# Stored and radiated energy at a small hole

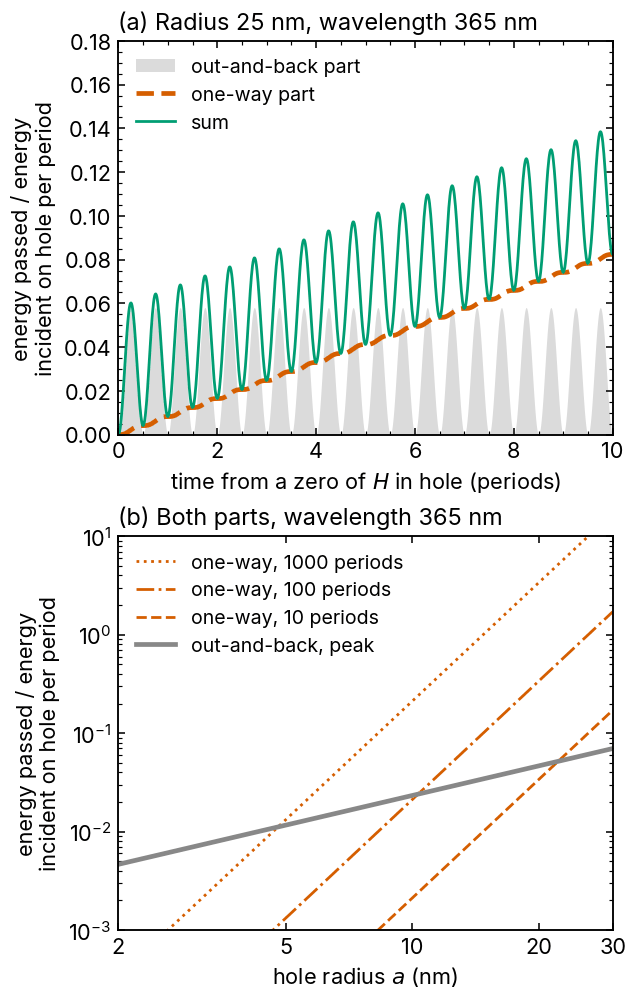

Light falls head-on, in vacuum, on a metal screen with a round hole much smaller than the wavelength. How much energy goes through? The question has two answers, because energy can cross the hole without leaving for good.

Panel (a) counts the net energy that has crossed since a moment when the magnetic field $H$ in the hole was zero. The lamp has been on for a long time; only the counting starts there. The unit is the energy that the incident wave brings to the area of the hole in one period.

Follow the teal curve through its first half period. It climbs to about 0.06, then drops almost to zero. A falling curve means that energy is coming back through the hole, towards the lamp. Nearly everything that crossed in the first quarter period returns in the second.

**Where the energy waits.** The grey humps show this returning part alone. There are two in each period, with their tops where $H$ is strongest in either direction. They follow $H^2$, as the energy of a magnetic field does. The magnetic field bulges through the hole, and building up the bulge takes energy, which is handed back when the field collapses. This is *stored* energy, like that in a coil fed with alternating current.

The dashed orange curve is what remains. It rises in small steps but never falls. This energy is *radiated*: it travels away on the far side. At every half period the stored part is zero, and the teal curve comes down to touch the orange one.

A distant detector therefore responds to the slope of the orange curve, averaged over its steps. The curve reaches about 0.082 after 10 periods, so the fraction transmitted is

$$T \approx \frac{0.082}{10} = 0.0082 .$$

Suppose you had used only the first quarter period. You would have found $0.06/0.25 = 0.24$, about 30 times too much. Power through a surface close to a source must be averaged over whole cycles of the energy flow before it says anything about radiation.

**How long until radiation wins?** The grey humps are about 0.058 high. At 0.0082 per period, the radiated energy needs

$$N \approx \frac{0.058}{0.0082} \approx 7 \text{ periods}$$

to add up to one hump. You can check this in panel (a): the orange curve draws level with the grey tops near 7.

What happens to $N$ in a smaller hole? Let $a$ be the radius of the hole and keep the wavelength fixed.

- **Stored energy.** The bulge of field fills a volume of order $a^3$. Dividing by the incident energy, which is proportional to the area $a^2$, leaves $a$.
- **Radiated energy.** From far away the hole acts as an oscillating magnetic dipole with a strength proportional to $a^3$. Radiated power goes as the square of the dipole, $a^6$. Dividing by the area leaves $a^4$.

These powers are the slopes in panel (b), where both axes are logarithmic. The grey line rises by a factor of 10 when the radius does; each orange line would rise by 10,000. Their ratio gives

$$N \propto \frac{a}{a^4} = \frac{1}{a^3} .$$

Now predict $N$ for a radius of 10 nm. The hole is 2.5 times smaller than the one in panel (a), so $N \approx 7 \times 2.5^3 \approx 110$ periods. In panel (b), the line for 100 periods should then lie just below the grey line at 10 nm. It does, and the two cross slightly to the right of that radius.

The three crossings tell the same story. From one orange line to the next, the number of periods changes by 10, so the radius at the crossing should change by $10^{1/3} \approx 2.2$. The crossings lie near 22, 10 and 5 nm.

So shrinking a hole does not weaken everything behind it equally. The radiation dies away much faster than the field that clings to the opening. A very small hole can be almost dark from a distance and still have a considerable oscillating field at its mouth.

**How far to trust the numbers.** The curves come from formulas for a perfectly conducting, infinitely thin screen, and keep only the leading term for a small hole. At 25 nm that term is already strained: a full solution for the same ideal screen gives $T = 0.0097$. A real metal film can be thicker than the radius of the hole, and its transmission may then be smaller by a large factor, so panel (a) should not be used to design a mask.

**Try it.** Use the value of $N$ at 25 nm to predict $N$ at 5 nm. Which orange line should lie close to the grey one there, and on which side of it?